\section*{Half-rise time in the laser flash method}

\subsection*{1. Premises and conventions}

A light pulse heats the front face of a slab, and the temperature of the rear face is recorded. The slab is a right cylinder of thickness $L$ and face area $A$. The coordinate $x$ runs along its axis from the front face, $x=0$, to the rear face, $x=L$. The pulse arrives at $t=0$. The temperature rise above the starting temperature $T_0$ is $\theta=T-T_0$.

\begin{itemize}
\item[P1.] The solid is homogeneous, isotropic, at rest and of fixed dimensions. The heat flux obeys Fourier's law, $\mathbf{j}=-\kappa\nabla\theta$.
\item[P2.] The conductivity $\kappa$ and the heat capacity per unit volume $C$ are positive constants, independent of temperature.
\item[P3.] The slab is adiabatic: apart from the pulse, no heat crosses the faces or the rim, and there is no internal source.
\item[P4.] Before the pulse, $\theta=0$ throughout.
\item[P5.] The pulse deposits an energy $E>0$ instantaneously, uniformly over the face and uniformly within a layer $0\le x\le g$, where $g<L$. Heating at the face means the limit $g\to0$.
\item[P6.] The detector is linear and has no delay. Its signal is $U(t)=U_0+b\,\theta(L,t)$, with baseline $U_0$ and constant gain $b\neq0$.
\end{itemize}

Neither $E$ nor $b$ is taken as known. The half-rise time $t_{1/2}$ is the time from the pulse until the rear face reaches half its final rise.

\subsection*{2. The boundary-value problem}

Take any fixed region $\Omega$ inside the slab, with outward normal $\mathbf{n}$. For $t>0$, conservation of energy and the divergence theorem give
\begin{equation}
\frac{d}{dt}\int_\Omega C\theta\,d^3r=-\oint_{\partial\Omega}\mathbf{j}\cdot\mathbf{n}\,dS=-\int_\Omega\nabla\cdot\mathbf{j}\,d^3r .
\end{equation}
Since $\Omega$ is arbitrary, $C\,\partial_t\theta=-\nabla\cdot\mathbf{j}$. Insert Fourier's law and take the constant $\kappa$ out of the divergence:
\begin{equation}
\frac{\partial\theta}{\partial t}=D\,\nabla^2\theta,\qquad D=\frac{\kappa}{C}.
\label{eq:heat}
\end{equation}
This defines the thermal diffusivity $D$. By P3 the normal derivative of $\theta$ vanishes on the whole surface.

\emph{Uniqueness.} Admit solutions that are smooth for $t>0$ and approach their initial values in the mean square. Let $w$ be the difference of two such solutions with the same initial values. It obeys \eqref{eq:heat} and the same surface condition. Integrate by parts over the slab; the surface term vanishes, leaving
\begin{equation}
\frac{d}{dt}\int w^2\,d^3r=2D\int w\,\nabla^2w\,d^3r=-2D\int|\nabla w|^2\,d^3r\le0 .
\end{equation}
The integral of $w^2$ starts at zero, cannot grow and cannot be negative. Hence $w=0$.

\emph{Reduction to one dimension.} The initial state does not vary across the face. A function of $x$ and $t$ has no gradient normal to the rim, so it meets the rim condition. By uniqueness, a solution of this form is the solution. It has to satisfy
\begin{equation}
\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial x^2},\qquad
\frac{\partial\theta}{\partial x}(0,t)=\frac{\partial\theta}{\partial x}(L,t)=0 .
\label{eq:bvp}
\end{equation}
The heated layer has heat capacity $CAg$, so P4 and P5 give
\begin{equation}
\theta(x,0)=
\begin{cases}
E/(CAg), & 0\le x\le g,\\
0, & g<x\le L.
\end{cases}
\label{eq:init}
\end{equation}

\subsection*{3. The conserved mean}

Integrate \eqref{eq:bvp} over the thickness:
\begin{equation}
\frac{d}{dt}\int_0^L\theta\,dx=D\left[\frac{\partial\theta}{\partial x}\right]_0^L=0 .
\end{equation}
The mean rise therefore keeps the value fixed by \eqref{eq:init},
\begin{equation}
\theta_\infty=\frac1L\int_0^L\theta\,dx=\frac{E}{CAL}.
\label{eq:mean}
\end{equation}
In this notation the heated layer starts at $\theta_\infty L/g$.

\subsection*{4. Expansion in modes}

Try a product $\theta=X(x)G(t)$. Then $G'/(DG)=X''/X$. The left side does not depend on $x$ and the right side does not depend on $t$, so both equal a constant $-\lambda$:
\begin{equation}
X''=-\lambda X,\qquad X'(0)=X'(L)=0,\qquad G\propto e^{-\lambda Dt}.
\end{equation}
Multiply the first equation by $X$ and integrate by parts:
\begin{equation}
\lambda\int_0^LX^2\,dx=\int_0^L(X')^2\,dx .
\end{equation}
Thus $\lambda\ge0$, and $\lambda=0$ belongs to a constant $X$. For $\lambda=k^2$ with $k>0$, $X$ is a combination of $\cos kx$ and $\sin kx$. The condition at $x=0$ removes the sine. The condition at $x=L$ requires $\sin kL=0$. The modes are
\begin{equation}
X_n=\cos\frac{n\pi x}{L},\qquad \lambda_n=\frac{n^2\pi^2}{L^2},\qquad n=0,1,2,\dots
\end{equation}
Writing a product of cosines as half the sum of the cosines of the sum and difference angles gives, for $n\ge1$ and $m\ge0$,
\begin{equation}
\int_0^LX_mX_n\,dx=\frac L2\,\delta_{mn}.
\label{eq:orth}
\end{equation}
By Fourier's theorem these cosines are complete among square-integrable functions on $0\le x\le L$. Problem \eqref{eq:bvp} is linear, so superpose the modes:
\begin{equation}
\theta(x,t)=a_0+\sum_{n=1}^\infty a_n\cos\frac{n\pi x}{L}\,\exp\left(-\frac{n^2\pi^2Dt}{L^2}\right).
\label{eq:modes}
\end{equation}
Each cosine with $n\ge1$ has zero mean, so $a_0=\theta_\infty$. For the other coefficients, multiply \eqref{eq:init} by $X_n$, integrate and use \eqref{eq:orth}:
\begin{equation}
a_n=\frac2L\int_0^g\frac{\theta_\infty L}{g}\cos\frac{n\pi x}{L}\,dx
=2\theta_\infty\,\frac{\sin(n\pi g/L)}{n\pi g/L}.
\label{eq:coef}
\end{equation}

\emph{Convergence.} Since $|\sin z|\le|z|$, we have $|a_n|\le2\theta_\infty$ for every $g$. Fix any $t_0>0$. For $t\ge t_0$, each term of \eqref{eq:modes} and of its derivatives is bounded by a constant times a power of $n$ times $\exp(-n^2\pi^2Dt_0/L^2)$. These bounds are summable. By the Weierstrass test the series converge uniformly, so \eqref{eq:modes} may be differentiated term by term and solves \eqref{eq:bvp}. By Parseval's theorem it approaches \eqref{eq:init} in the mean square as $t\to0$. It is therefore the unique solution.

As $t\to\infty$ the sum over $n\ge1$ vanishes. Thus $\theta_\infty$ is the final rise at every point.

\subsection*{5. The rear face}

Let $g\to0$ at fixed $t>0$. The bounds above do not depend on $g$, so the limit may be taken term by term, and \eqref{eq:coef} gives $a_n\to2\theta_\infty$. Define the dimensionless time
\begin{equation}
\tau=\frac{Dt}{L^2}.
\label{eq:tau}
\end{equation}
The temperature field after heating at the face is
\begin{equation}
\theta(x,t)=\theta_\infty\left[1+2\sum_{n=1}^\infty\cos\frac{n\pi x}{L}\,e^{-n^2\pi^2\tau}\right].
\end{equation}
At the rear face $\cos n\pi=(-1)^n$. The normalised rise $V=\theta(L,t)/\theta_\infty$ is then
\begin{equation}
V(\tau)=1+2\sum_{n=1}^\infty(-1)^ne^{-n^2\pi^2\tau}.
\label{eq:V}
\end{equation}
The energy and the area have cancelled. Thickness, conductivity and heat capacity enter through the single variable $\tau$.

\subsection*{6. The half level is crossed once}

Put $q=e^{-\pi^2\tau}$, which falls from 1 to 0 as $\tau$ runs from 0 to $\infty$. Jacobi's triple product identity, valid for $|q|<1$ and $z\ne0$, reads
\begin{equation}
\sum_{n=-\infty}^\infty z^nq^{n^2}=\prod_{n=1}^\infty(1-q^{2n})(1+zq^{2n-1})(1+z^{-1}q^{2n-1}).
\end{equation}
At $z=-1$ the left side is \eqref{eq:V}, because the terms $n$ and $-n$ are equal. Hence
\begin{equation}
V=\prod_{n=1}^\infty(1-q^{2n})(1-q^{2n-1})^2 .
\label{eq:prod}
\end{equation}
Each factor lies between 0 and 1 and increases strictly as $q$ falls. The product is positive because $\sum q^n$ converges. So $V$ increases strictly with $\tau$, and $0<V<1$: the rear face does not overshoot its final rise.

The product contains the factor $1-q$, so $V<1-q$ and $V\to0$ as $\tau\to0$. From \eqref{eq:V}, $V\to1$ as $\tau\to\infty$. Since $V$ is continuous, the intermediate value theorem gives, for each fraction $0<f<1$, one root $\tau_f$ of
\begin{equation}
V(\tau_f)=f,
\label{eq:frac}
\end{equation}
and strict increase excludes a second. Each $\tau_f$ is a pure number, the same for all slabs that obey P1--P5 with heating at the face.

\subsection*{7. The half-rise constant}

Write $V=1-2S(q)$. The condition $V=1/2$ becomes
\begin{equation}
S(q)=q-q^4+q^9-q^{16}+\dots=\frac14 .
\label{eq:S}
\end{equation}
By Section 6, $S$ increases strictly with $q$. Its terms alternate in sign and decrease in size, so successive partial sums enclose it:
\begin{equation}
q-q^4<S(q)<q-q^4+q^9<q .
\label{eq:encl}
\end{equation}

\emph{One term.} At $q=1/4$, \eqref{eq:encl} gives $S<1/4$. The root of \eqref{eq:S} thus lies above $1/4$. Since $\tau=-\ln q/\pi^2$,
\begin{equation}
\tau_{1/2}<\frac{\ln4}{\pi^2}=0.1405.
\end{equation}

\emph{Two and three terms.} Define $q_a$ and $q_b$ by
\begin{equation}
q_a-q_a^4=\frac14,\qquad q_b-q_b^4+q_b^9=\frac14 .
\end{equation}
Both polynomials increase on $1/4\le q\le1/2$, lie below $1/4$ at the left end and lie above it at the right end. Each equation therefore has one root in this interval. Numerical solution gives $q_a=0.254174$ and $q_b=0.254169$. By \eqref{eq:encl}, $S(q_b)<1/4<S(q_a)$, so the root of \eqref{eq:S} lies between $q_b$ and $q_a$. Taking logarithms,
\begin{equation}
-\frac{\ln q_a}{\pi^2}<\tau_{1/2}<-\frac{\ln q_b}{\pi^2}.
\label{eq:bracket}
\end{equation}
Rounded to six figures, the two ends are 0.138783 and 0.138785. They agree to four figures, which fixes $\tau_{1/2}=0.1388$, or $\pi^2\tau_{1/2}=1.370$. Restore the units with \eqref{eq:tau}:
\begin{equation}
t_{1/2}=\tau_{1/2}\,\frac{L^2}{D}\simeq 0.1388\,\frac{L^2}{D}.
\label{eq:result}
\end{equation}

\subsection*{8. Check from the short-time form}

Poisson's summation formula holds for a smooth, rapidly decreasing function $\phi$:
\begin{equation}
\sum_{n=-\infty}^\infty\phi(n)=\sum_{m=-\infty}^\infty\int_{-\infty}^\infty\phi(z)\,e^{-2\pi imz}\,dz .
\end{equation}
Choose $\phi(z)=e^{-\pi^2\tau z^2+i\pi z}$, for which the left side is $V(\tau)$. Completing the square gives the Gaussian integral
\begin{equation}
\int_{-\infty}^\infty e^{-\pi^2\tau z^2-i\pi(2m-1)z}\,dz=\frac{1}{\sqrt{\pi\tau}}\exp\left(-\frac{(2m-1)^2}{4\tau}\right).
\end{equation}
The terms $m$ and $1-m$ are equal, so
\begin{equation}
V(\tau)=\frac{2}{\sqrt{\pi\tau}}\sum_{m=1}^\infty\exp\left(-\frac{(2m-1)^2}{4\tau}\right).
\label{eq:short}
\end{equation}
The ratio of the second term to the first is $e^{-2/\tau}$, so this form converges fastest at short times. Set the first term equal to $1/2$, square, and substitute $u=1/(2\tau)$:
\begin{equation}
\frac{8u}{\pi}\,e^{-u}=\frac14,\qquad\text{that is}\qquad u\,e^{-u}=\frac{\pi}{32}.
\end{equation}
The function $ue^{-u}$ has its maximum $1/e>\pi/32$ at $u=1$, so there are two roots. The root with $u<1$ has $\tau>1/2$, far above the bracket \eqref{eq:bracket}, and is discarded. The other is $u=3.6027$. It gives $\tau=0.138785$, which agrees with $\tau_{1/2}$ to one part in a million.

The plot below shows the rise $V(\tau)$ together with the first term of the short-time form and the one-mode form $1-2e^{-\pi^2\tau}$, which is drawn as zero where it is negative. The one-mode form fails at early times and reaches the half level slightly late, at $\tau=0.1405$ instead of $\tau_{1/2}=0.1388$, but then merges with the full curve. The short-time term follows the full curve through the half level and falls visibly below it only on the approach to the plateau.

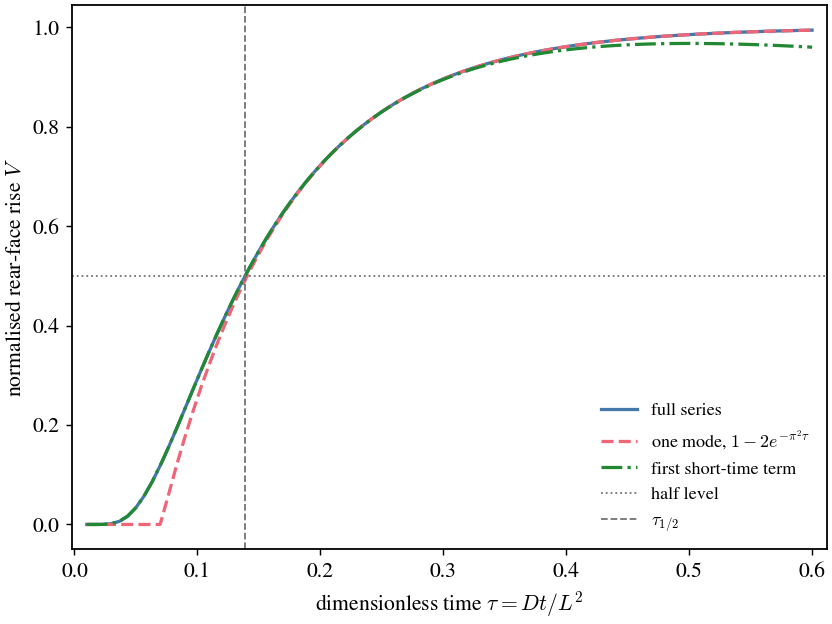

\subsection*{9. Diffusivity without the absorbed energy}

By P6 the signal tends to the plateau $U_\infty=U_0+b\,\theta_\infty$. Therefore
\begin{equation}
\frac{U(t)-U_0}{U_\infty-U_0}=\frac{b\,\theta(L,t)}{b\,\theta_\infty}=V\!\left(\frac{Dt}{L^2}\right).
\end{equation}
Both $b$ and $E$ drop out. The signal passes midway between baseline and plateau at $t_{1/2}$, and \eqref{eq:result} gives
\begin{equation}
D=\tau_{1/2}\,\frac{L^2}{t_{1/2}}\simeq 0.1388\,\frac{L^2}{t_{1/2}}.
\label{eq:D}
\end{equation}
Under P1--P6, with heating at the face, one length and one time determine the diffusivity.

\emph{Conductivity.} Multiplying $\kappa$, $C$ and $E$ by a common factor changes neither $D$ nor $\theta_\infty$, and so leaves the whole record unchanged. With $E$ unknown, the record cannot fix $\kappa$. A separate value of $C$ is needed to form $\kappa=CD$.

\emph{Other levels.} By \eqref{eq:frac} the fraction $f$ is reached at $t_f=\tau_fL^2/D$. The ratios $t_f/t_{1/2}=\tau_f/\tau_{1/2}$ contain no property of the slab. A record with different ratios cannot come from a slab that obeys P1--P6 with heating at the face.

\emph{Length of the record.} From \eqref{eq:encl}, $1-V<2e^{-\pi^2\tau}$. The rise is therefore within a fraction $\eta$ of its final value, for $0<\eta<1$, once
\begin{equation}
t\ge\frac{L^2}{\pi^2D}\ln\frac2\eta .
\label{eq:wait}
\end{equation}

\subsection*{10. Reading errors and pulse length}

\emph{Reading errors.} Differentiate \eqref{eq:V} and define the logarithmic slope at the half level:
\begin{equation}
s=\tau_{1/2}V'(\tau_{1/2})=2\pi^2\tau_{1/2}\sum_{n=1}^\infty(-1)^{n+1}n^2e^{-n^2\pi^2\tau_{1/2}}=0.651.
\end{equation}
Suppose the plateau height $U_\infty-U_0$ is overestimated by a fraction $\varepsilon$. The crossing is then read at $V=(1+\varepsilon)/2$. To first order $V'\,\delta\tau=\varepsilon/2$, so the time read is too long by the fraction $\varepsilon/(2s)$. Add errors $\delta L$ in the thickness and $\delta t$ in the timing, and take the logarithmic differential of \eqref{eq:D}. To first order,
\begin{equation}
\frac{\delta D}{D}=2\,\frac{\delta L}{L}-\frac{\delta t}{t_{1/2}}-\frac{\varepsilon}{2s}.
\label{eq:err}
\end{equation}

\emph{Pulse length.} Relax P5 so that the energy reaches the face with power $E\,p(t')$ during $0\le t'\le t_p$, where $p\ge0$ and $p$ integrates to 1. The problem is linear and its coefficients do not depend on time, so the responses to the successive portions of energy add. With $V=0$ for $\tau\le0$, the normalised rise is
\begin{equation}
V_p(t)=\int_0^{t_p}p(t')\,V\!\left(\frac{D(t-t')}{L^2}\right)dt' .
\end{equation}
This is a weighted mean of a non-decreasing function, so it lies between the end values:
\begin{equation}
V\!\left(\frac{D(t-t_p)}{L^2}\right)\le V_p(t)\le V\!\left(\frac{Dt}{L^2}\right).
\end{equation}
Let $t_m$ be the time, counted from the start of the pulse, at which $V_p=1/2$. The right inequality gives $t_{1/2}\le t_m$, and the left gives $t_{1/2}\ge t_m-t_p$. For $t_p<t_m$, \eqref{eq:D} then yields
\begin{equation}
\tau_{1/2}\,\frac{L^2}{t_m}\le D\le\tau_{1/2}\,\frac{L^2}{t_m-t_p},
\label{eq:pulse}
\end{equation}
whatever the shape of the pulse.

\subsection*{11. Numerical illustration}

Take a model of a copper heat-spreader disc that obeys P1--P6 with heating at the face. It has thickness $L=2$ mm and diameter 10 mm. Let the half-rise time be $t_{1/2}=4.8$ ms, a reading made up for the exercise. All results below belong to this model. Equation \eqref{eq:D} gives
\begin{equation}
D=115.7\ \mathrm{mm^2/s},
\end{equation}
with no use of energy, gain or heat capacity.

With an assumed heat capacity $C=3.5$ J/(cm$^3$\,K), the conductivity is $\kappa=CD=405$ W/(m\,K). With an assumed absorbed energy $E=1$ J, \eqref{eq:mean} gives a final rise of 1.82 K. The roots of \eqref{eq:frac} give the course of the rear-face temperature:

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ & $\tau_f$ & $t_f/t_{1/2}$ & $t_f$ (ms) & $\theta(L,t_f)$ (K)\\
\hline
$1/10$ & 0.0661 & 0.476 & 2.29 & 0.182\\
$1/4$ & 0.0927 & 0.668 & 3.21 & 0.455\\
$1/2$ & 0.1388 & 1 & 4.80 & 0.909\\
$3/4$ & 0.2105 & 1.517 & 7.28 & 1.364\\
$9/10$ & 0.3035 & 2.187 & 10.50 & 1.637\\
\hline
\end{tabular}
\end{center}

Halving $E$ halves the last column and leaves the others unchanged. By \eqref{eq:wait}, the rise is within a fraction $\eta=0.001$ of its final value after 26.6 ms.

Assume error limits of 0.005 mm in the thickness, 0.02 ms in the timing and $|\varepsilon|\le 0.01$ in the plateau height. The three terms of \eqref{eq:err} are then at most 0.50\,\%, 0.42\,\% and 0.77\,\% in size, so the first-order error in $D$ is at most 1.7\,\%.

If the same reading is obtained as $t_m$ with a pulse of assumed length $t_p=0.05$ ms, \eqref{eq:pulse} places the diffusivity of the disc between 115.7 and 116.9 mm$^2$/s.